When a ferroelectric cell reverses its polarization, its oxygen atoms move along a coordinate $x$ from one polar state to the other. The figure shows the energy halfway, at $x=0$, as the atoms shift sideways by $y$. It comes from a model of a hafnia-like cell, with constants chosen to show the effect and not computed for a real material:

$$V(0,y)=B-\tfrac{b}{2}y^2+\tfrac{c}{4}y^4 .$$

Here $B$ is the energy at $y=0$, $c$ is positive and the same for all curves, and only $b$ changes.

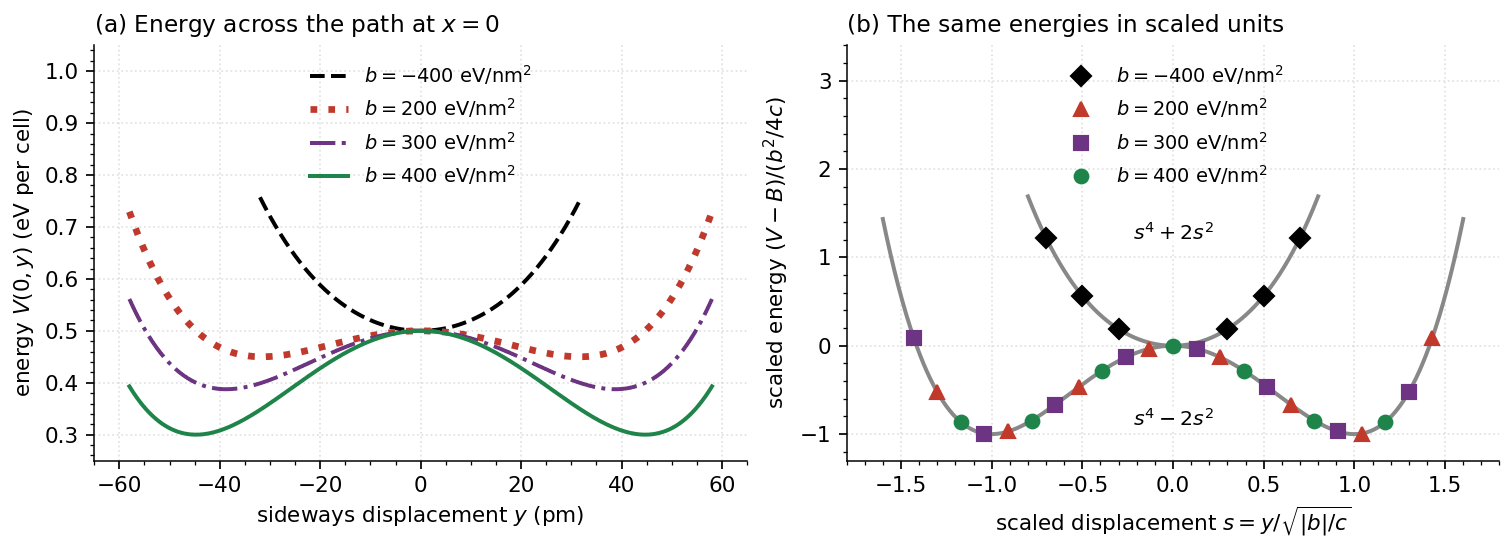

1. **In panel (a), all four curves pass through one point, and all are level there.** Shifts to the left and right are mirror images with equal energy, so the slope at the centre must be zero. A cell placed exactly there feels no sideways force, whatever the value of $b$.

2. **The black dashed curve bends upwards at that point; the coloured ones bend downwards.** Symmetry fixes the slope but leaves the curvature free. For a small shift the sideways force is approximately $+by$. With negative $b$ it pushes the atoms back, and the centre is stable against sideways motion. With positive $b$ it drives them further out.

3. **Each coloured curve turns up again, which creates two valleys.** The outward force $by$ grows in proportion to the shift, while the restoring force $cy^3$ grows faster and must catch up. They balance at $y^2=b/c$. For the black curve both forces point inwards, so there is nothing to balance and no side valley can exist.

4. **Follow the red dotted curve outwards from its right-hand valley until it is back at the height of the centre. Directly below lies the bottom of the green curve.** The red curve regains its central energy when $\tfrac{b}{2}y^2=\tfrac{c}{4}y^4$, at $y^2=2b/c$. This is twice the squared distance of its own valley. Green has twice the $b$ of red, so its valley sits at just this distance.

5. **The valleys lose depth faster than they move inwards.** Measure how far the red and green valleys lie below the centre: halving $b$ divides the depth by four, but the distance only by about 1.4. The depth is $b^2/4c$, because a smaller $b$ weakens the outward push and also shortens the distance over which it wins. One more halving, to $b=100$ eV/nm$^2$, would leave valleys only about 0.01 eV deep, still some 22 pm from the centre. As $b$ falls to zero, the two valleys merge at the centre and vanish without a jump.

6. **In panel (b), red, purple and green markers share one grey curve, while the black ones need another.** Measuring shifts in units of $\sqrt{|b|/c}$ and energies in units of $b^2/4c$ removes every difference of size. The three coloured curves are therefore one shape at different magnifications. Both units are positive, so no rescaling can turn a downward bend into an upward one. What separates the two grey curves is the sign of $b$ alone, and that sign decides whether the valleys exist.

7. **The bottom of a green valley is stable only in the direction drawn.** Along $x$, which runs out of this cut, the energy falls from there towards both polar states. The point is a mountain pass: lowest across the path, highest along it. With the polar states at zero energy, the height of the green valley on the left axis is the barrier for switching one cell by this route. The centre of the green curve is a maximum in both directions, so a path over it can always be lowered by stepping aside.

8. **That brings the eye back to the level point where the curves meet.** A computer search for the switching path that starts exactly on the line $y=0$ receives no sideways push, and in exact arithmetic it never leaves. It would report the same barrier for the black and the green curve, although one centre is a true pass and the other is a summit. To tell them apart, shift the halfway structure slightly sideways and see whether the force brings it back.